Dear colleague,

The population you prepare in a CH overtone decays as a power of time if the vibrational energy moves by small random steps through the space of quantum numbers. I derive that law below, together with the time at which it levels off and the law that replaces it at the localisation threshold. I then put in numbers for a model of propyne.

## The lattice of quantum numbers

Take a molecule with $s$ vibrational modes, whose angular frequencies form the vector $\boldsymbol\omega$. Label its zero-order states by the vector $\mathbf n$ of quantum numbers, with energies $\hbar\boldsymbol\omega\cdot\mathbf n$ above the ground state. Your pulse prepares one of them, the bright state $\mathbf n^0$, at $t=0$. The survival probability $P(t)$ is the population of that state, so $P(0)=1$. The model contains no rotation, radiation or collisions, and it rests on three premises.

1. **Local resonances.** The anharmonic coupling changes $\mathbf n$ by one of the integer vectors $\pm\mathbf r_1,\dots,\pm\mathbf r_D$. These are linearly independent and conserve the zero-order energy, $\boldsymbol\omega\cdot\mathbf r_a=0$.
2. **Uniform coupling.** Every allowed step has the same real matrix element $V$. A step that would make a quantum number negative is absent.
3. **Fast dephasing.** The off-diagonal elements of the density matrix in this basis are damped at a rate $\gamma$, with $|V|\ll\hbar\gamma$. The damping represents the modes that take no part in the resonances, and it moves no population by itself.

By the first premise, the states that can be reached are

$$\mathbf n=\mathbf n^0+\sum_{a=1}^{D}x_a\mathbf r_a, \tag{1}$$

with integers $x_a$ that are unique because the $\mathbf r_a$ are independent. The points $\mathbf x=(x_1,\dots,x_D)$ form a $D$-dimensional cubic lattice with the bright state at the origin, and the coupling joins nearest neighbours. All the $\mathbf r_a$ are perpendicular to $\boldsymbol\omega$, so $D\le s-1$. The dimension thus counts independent resonances and is smaller than the number of modes.

The requirement that no quantum number be negative gives the lattice its boundary. For a pure overtone, with $v$ quanta in the CH stretch and none elsewhere, I take each resonance to remove one CH quantum and put its energy into a separate group of lower modes. The allowed region and its number of states are then

$$x_a\ge0,\qquad \sum_a x_a\le v,\qquad N=\binom{v+D}{D}, \tag{2}$$

where $N$ counts the ways of sharing $v$ quanta among the stretch and the $D$ groups. Your overtone sits at a corner of this region.

## From the coupling to a random walk

Write $p_{\mathbf x}=\rho_{\mathbf{xx}}$ for the populations. For neighbouring sites $\mathbf x$ and $\mathbf y$, the von Neumann equation with damping reads

$$\dot\rho_{\mathbf{xy}}=-\frac{iV}{\hbar}(p_{\mathbf y}-p_{\mathbf x})-\gamma\rho_{\mathbf{xy}}+\dots$$

The omitted terms contain coherences between sites two steps apart, which take two actions of $V$ to build and are therefore of second order in $V/\hbar\gamma$. To leading order in this ratio, and for $t\gg1/\gamma$, the coherence follows the populations: $\rho_{\mathbf{xy}}=-iV(p_{\mathbf y}-p_{\mathbf x})/\hbar\gamma$. Insert this and its complex conjugate into the equation for the diagonal elements, $\dot p_{\mathbf x}=-(iV/\hbar)\sum_{\mathbf y}(\rho_{\mathbf{yx}}-\rho_{\mathbf{xy}})$. The result is

$$\dot p_{\mathbf x}=k\sum_{\mathbf y}(p_{\mathbf y}-p_{\mathbf x}),\qquad k=\frac{2V^2}{\hbar^2\gamma}, \tag{3}$$

where the sum runs over the allowed neighbours of $\mathbf x$. This is a random walk with rate $k$ along each bond, and I take it as the dynamics of the model from $t=0$ onwards.

The corner has $D$ neighbours, so the probability of never having left it is $e^{-Dkt}$. The survival probability also includes the population that has left and come back, and to find that we must solve (3).

## The power law

First remove all boundaries. The right side of (3) is then a sum of $D$ identical operators, each acting on one coordinate. The solution that starts at the origin is the product $p_{\mathbf x}=\prod_aG_{x_a}(t)$, where

$$\dot G_x=k(G_{x+1}+G_{x-1}-2G_x),\qquad G_x(0)=\delta_{x0}.$$

The Fourier sum $\tilde G(q,t)=\sum_xG_xe^{-iqx}$ starts at 1 and obeys $\partial_t\tilde G=-2k(1-\cos q)\tilde G$. Solving this equation and inverting the sum gives

$$G_x(t)=\frac1{2\pi}\int_{-\pi}^{\pi}\cos(qx)\,e^{-2kt(1-\cos q)}\,dq=e^{-2kt}I_x(2kt), \tag{4}$$

with $I_x$ the modified Bessel function of the first kind. The variance of one coordinate is $-\partial_q^2\tilde G$ at $q=0$, which equals $2kt$. The mean square spread is therefore

$$\langle|\mathbf x|^2\rangle=2Dkt, \tag{5}$$

so $k$ is the diffusion coefficient when distances are measured in lattice spacings.

For $kt\gg1$, Laplace's method evaluates (4) from the neighbourhood of $q=0$. There the exponent is $-ktq^2+ktq^4/12+\dots$, and $\cos qx=1-q^2x^2/2+\dots$. The Gaussian factor, integrated with $dq/2\pi$, gives $(4\pi kt)^{-1/2}$, and its moments are $\langle q^2\rangle=1/(2kt)$ and $\langle q^4\rangle=3/(4k^2t^2)$. At fixed $x$ we obtain

$$G_x(t)=\frac{1}{\sqrt{4\pi kt}}\left[1+\frac{1-4x^2}{16kt}+O\big((kt)^{-2}\big)\right]. \tag{6}$$

A bright state far from every boundary thus has $P=G_0^D\simeq(4\pi kt)^{-D/2}$.

Now restore the walls $x_a\ge0$, but leave the far side of the region open by letting $v\to\infty$. The solution is still a product over coordinates. In each coordinate, omitting the step from $0$ to $-1$ is equivalent to keeping it and imposing $p_{-1}=p_0$, since no net current then crosses that bond. The combination $G_x+G_{x+1}$ meets this condition because $G_{-1}=G_1$. It also solves the equation of motion and has the required initial values for $x\ge0$. Setting $x=0$ and using (6), we find

$$P_{\rm open}(t)=\Big\{e^{-2kt}\big[I_0(2kt)+I_1(2kt)\big]\Big\}^D=(\pi kt)^{-D/2}\left[1-\frac{D}{16kt}+\dots\right]. \tag{7}$$

Both starting points give the same law at long times:

$$\boxed{P(t)\simeq\left(\frac t\tau\right)^{-D/2}},\qquad \tau=\begin{cases}1/(4\pi k)&\text{interior state,}\\ 1/(\pi k)&\text{corner state.}\end{cases} \tag{8}$$

The walls multiply the asymptotic population by $2^D$ and leave the exponent unchanged. If you plot $\ln P$ against $\ln t$, the slope in this regime is $-D/2$, which gives you the number of independent resonances.

## Saturation in a finite state space

Let the walk take place on any connected set of $N$ states, and write (3) as $\dot{\mathbf p}=-\Lambda\mathbf p$. The matrix $\Lambda$ is real and symmetric, and for any real vector $\phi$

$$\phi^{\mathsf T}\Lambda\phi=k\sum_{\rm bonds}(\phi_{\mathbf x}-\phi_{\mathbf y})^2\ge0.$$

The sum vanishes precisely when $\phi$ is constant on the connected set. Hence $\Lambda$ has a single zero eigenvalue, whose normalised eigenvector has all components equal to $N^{-1/2}$, and its other eigenvalues $\lambda_j$ are positive. Expanding the initial state in the orthonormal eigenvectors $\phi_j$ gives

$$P(t)=\sigma+\sum_{j=1}^{N-1}\phi_j(\mathbf 0)^2e^{-\lambda_jt},\qquad \sigma=\frac1N. \tag{9}$$

No term in the sum is negative, so $P$ falls monotonically to the plateau $\sigma$, at which all accessible states are equally populated. The power law (8) cannot continue below this plateau. It reaches it when $(t/\tau)^{-D/2}=\sigma$, that is, at

$$\boxed{t_\sigma=\tau\,\sigma^{-2/D}}. \tag{10}$$

To show that in a cube the change from power law to plateau takes place around this time, I solve that case, which factorises. Take the cube $x_a=0,\dots,L-1$, with $\sigma=L^{-D}$, and start at its corner. For one coordinate the eigenvectors are $\cos[\pi m(x+\tfrac12)/L]$ with $m=0,\dots,L-1$, since these satisfy both wall conditions, $p_{-1}=p_0$ and $p_L=p_{L-1}$. Their eigenvalues are $2k[1-\cos(\pi m/L)]$. Their squared norms are $L$ for $m=0$ and $L/2$ otherwise. Therefore

$$P(t)=\left\{\frac1L+\frac2L\sum_{m=1}^{L-1}\cos^2\!\Big(\frac{\pi m}{2L}\Big)\,e^{-2kt[1-\cos(\pi m/L)]}\right\}^D. \tag{11}$$

Here (10) gives $t_\sigma=L^2/(\pi k)$. Let $L$ grow at fixed $z=t/t_\sigma$. Each exponent tends to $-\pi m^2z$ and each squared cosine to 1. The limit may be taken term by term, because $1-\cos q\ge2q^2/\pi^2$ on $[0,\pi]$ bounds the terms by a convergent series. We obtain

$$\frac P\sigma\to\theta(z)^D,\qquad \theta(z)=\sum_{m=-\infty}^{\infty}e^{-\pi m^2z}=\frac1{\sqrt z}\sum_{m=-\infty}^{\infty}e^{-\pi m^2/z}, \tag{12}$$

where the last equality is Poisson's summation formula applied to a Gaussian.

For $z\ll1$ the second form gives $P\simeq\sigma z^{-D/2}$, which is (8), with a leading relative correction $2De^{-\pi/z}$. For $z\gg1$ the first form gives $P/\sigma\simeq1+2De^{-\pi z}$. The power law in the cube therefore holds for $\tau\ll t\ll t_\sigma$ and gives way to an exponential approach to the plateau. Since $t_\sigma/\tau=N^{2/D}$, the two ends of this window are $(2/D)\log_{10}N$ decades apart.

This result fixes the departure from a statistical reaction rate. Suppose that the bright state reacts with a rate constant $\kappa$, which adds $-\kappa p_{\mathbf 0}$ to its equation in (3). On summing over all sites the hopping terms cancel, and the total population falls at the rate $\kappa p_{\mathbf 0}$. To first order in $\kappa$ this is $\kappa P(t)$, whereas equal population of all $N$ states would give $\kappa\sigma$. The rate thus exceeds its statistical value by the factor $P/\sigma$, which equals $(t_\sigma/t)^{D/2}$ in the power-law window.

## The localisation threshold

For this section I change the model. Switch off the dephasing, give the zero-order states static random energy offsets, and let populations denote averages over those offsets. The motion is now coherent, and a scaling hypothesis takes the place of (3). The sign $\sim$ will mean equality up to a factor independent of $t$ and $N$.

Let $\nu$ be the number of levels per site and per unit energy. A block of side $\ell$ has the mean level spacing $\Delta=1/(\nu\ell^D)$. If $t_\ell$ is the time a wave packet needs to spread across the block, the ratio of the energy $\hbar/t_\ell$ to that spacing defines the dimensionless conductance

$$g(\ell)=\frac{\hbar}{t_\ell\Delta}=\frac{\hbar\nu\ell^D}{t_\ell}. \tag{13}$$

I need two further premises, both for $\ell\gg1$.

4. **One-parameter scaling.** All states in the packet share one $g(\ell)$, and $d\ln g/d\ln\ell=\beta(g)$, with $\beta$ continuous and strictly increasing. Large $g$ corresponds to diffusion, $t_\ell\propto\ell^2$. Small $g$ corresponds to localisation, $t_\ell\propto e^{\ell/\xi}$, with a localisation length $\xi$.
5. **One length in the packet.** At time $t$ the populations are $p_{\mathbf x}=\ell^{-D}f(\mathbf x/\ell)$, where $\ell$ is fixed by $t_\ell=t$ and $f$ is normalised and has a finite second moment. At small argument, $f(\mathbf u)\propto|\mathbf u|^{D_2-D}$ with $0<D_2\le D$. This form holds down to one lattice spacing, where $p_{\mathbf x}\sim P$.

The exponent $D_2$ is the dimension of the packet near its centre, since the population within a radius $R\ll\ell$ grows as $R^{D_2}$.

By (13), $\beta$ tends to $D-2$ in the diffusive limit. In the localised limit it equals $D-\ell/\xi$, which is negative for large $\ell$. Because $\beta$ is strictly increasing, it stays below $D-2$, and for $D\le2$ it has no zero. For $D>2$ it has a single zero, at a value $g_c$. Above $g_c$ the conductance grows with $\ell$ towards diffusion, and below $g_c$ it shrinks towards localisation. A threshold therefore requires $D>2$.

At the threshold $g$ equals $g_c$ on every scale, and (13) becomes

$$t_\ell=\tau_c\,\ell^D,\qquad \tau_c=\frac{\hbar\nu}{g_c}. \tag{14}$$

The packet has reached the size $\ell=(t/\tau_c)^{1/D}$ at time $t$. By premise 5 its second moment is $\ell^2$ times that of $f$, so

$$\boxed{\langle|\mathbf x|^2\rangle\sim\left(\frac t{\tau_c}\right)^{2/D}}. \tag{15}$$

Since $D>2$, this growth is slower than the diffusive growth (5). Evaluating the packet at one lattice spacing gives $P\sim\ell^{-D}\ell^{D-D_2}=\ell^{-D_2}$, or

$$\boxed{P(t)\sim\left(\frac t{\tau_c}\right)^{-D_2/D}}. \tag{16}$$

If the packet fills its volume evenly, in the sense that $f$ is finite and nonzero at the origin, then $D_2=D$ and

$$P(t)\sim\frac{\tau_c}{t} \tag{17}$$

for every $D>2$. Even filling is an additional premise, because premise 4 fixes the size of the packet and leaves $D_2$ open. A fractal packet, with $D_2<D$, obeys the same spreading law (15) but decays more slowly than $1/t$.

In a cube of $N$ states the spreading ends when $\ell^D\sim N$, at $t\sim\tau_cN$, so (15) and (16) apply for $\tau_c\ll t\ll\tau_cN$. By then $P\sim N^{-D_2/D}$. With even filling this is a plateau of order $\sigma$, reached at $t\sim\tau_c/\sigma$.

A slope of $-1$ in your data would therefore not identify the threshold by itself. Equation (8) gives that slope for diffusion with $D=2$, and (17) gives it for an evenly filled threshold packet with $D>2$. The two cases differ in their mean square spread, which grows as $t$ in the first and as $t^{2/D}$ in the second.

## A model of a propyne CH overtone

Return to the random walk of premises 1 to 3, and represent propyne, $\mathrm{C_3H_4}$, by a nonlinear model molecule with seven atoms and $s=15$ modes. All the following parameters are assumed, so the results belong to the model. I assume an overtone with $v$ = 6 quanta, $D$ = 3 resonances of the kind used in (2), a coupling $V/hc$ = 1 cm⁻¹ and a dephasing rate $\gamma$ = 2 ps⁻¹.

The expansion parameter is $V/\hbar\gamma$ = 0.0942. Equation (3) gives $k$ = 0.0355 ps⁻¹, and the corner form of (8) gives $\tau$ = 8.97 ps. By (2) there are $N$ = 84 accessible states, so the plateau is $\sigma$ = 0.0119. Equation (10) then gives $t_\sigma$ = 172 ps.

The last column of the table is (9), evaluated by diagonalising $\Lambda$ on the region (2). States related by a permutation of the three coordinates have equal populations and are grouped together for this purpose.

| $kt$ | $t$ (ps) | Never left, $e^{-3kt}$ | Power law (8) | Open corner (7) | Finite region (9) |
|---|---|---|---|---|---|
| 1/2 | 14.1 | 0.223 | 0.508 | 0.306 | 0.306 |
| 1 | 28.2 | 0.0498 | 0.180 | 0.144 | 0.144 |
| 2 | 56.4 | 0.00248 | 0.0635 | 0.0574 | 0.0574 |
| 4 | 113 | 6.14 × 10⁻⁶ | 0.0224 | 0.0214 | 0.0225 |
| 8 | 225 | 3.78 × 10⁻¹¹ | 0.00794 | 0.00775 | 0.0131 |
| 16 | 451 | 1.43 × 10⁻²¹ | 0.00281 | 0.00277 | 0.0119 |

At $kt=1$, 2 and 4 the $t^{-3/2}$ law differs from the finite-region result by less than a third of the latter. At $t_\sigma$ the population is 1.26 times the plateau value. At $kt=8$ the power law has fallen below the plateau, and at $kt=16$ the finite-region population is within one percent of $\sigma$.

The time $t$ after excitation runs along the horizontal axis of the figure, which compares (7), (8) and (9) on logarithmic scales for $v$ = 6, $D$ = 3 and $k$ = 0.0355 ps⁻¹. The open-corner result approaches the straight line of the power law from below, at times well beyond $\tau$ = 8.97 ps. The finite-region population follows it at first, then bends away to the plateau around $t_\sigma$ = 172 ps, so in this small state space it stays close to the power law over only part of the window between the two times.

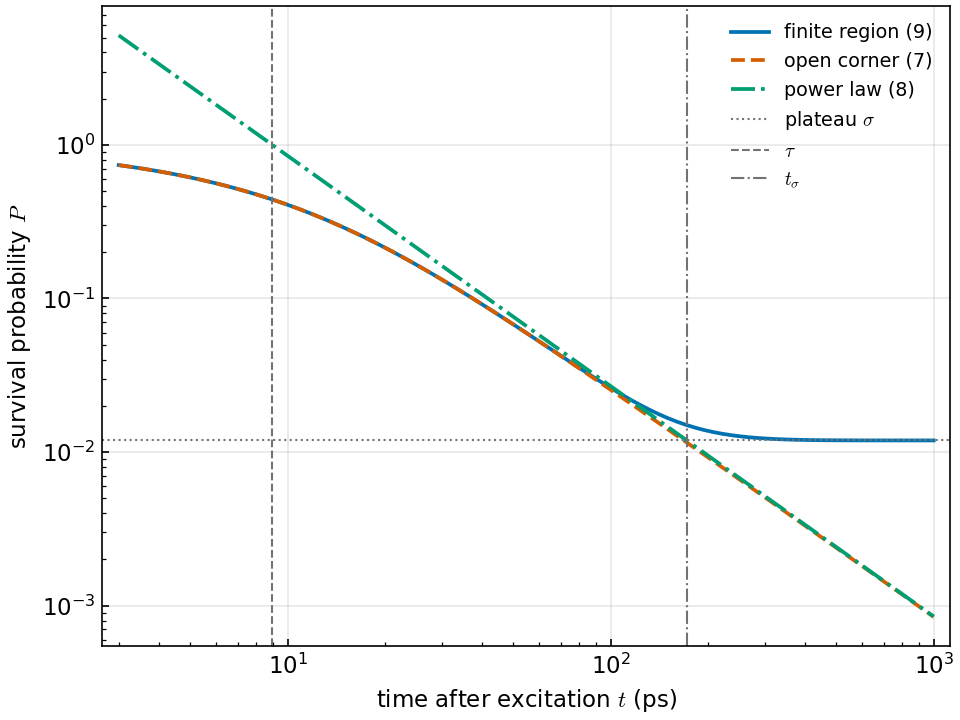

If you probed this model molecule 56.4 ps after excitation, you would find 23.2 times the population that the exponential $e^{-3kt}$ predicts, and a slow reaction from the bright state would run at 4.83 times its statistical rate.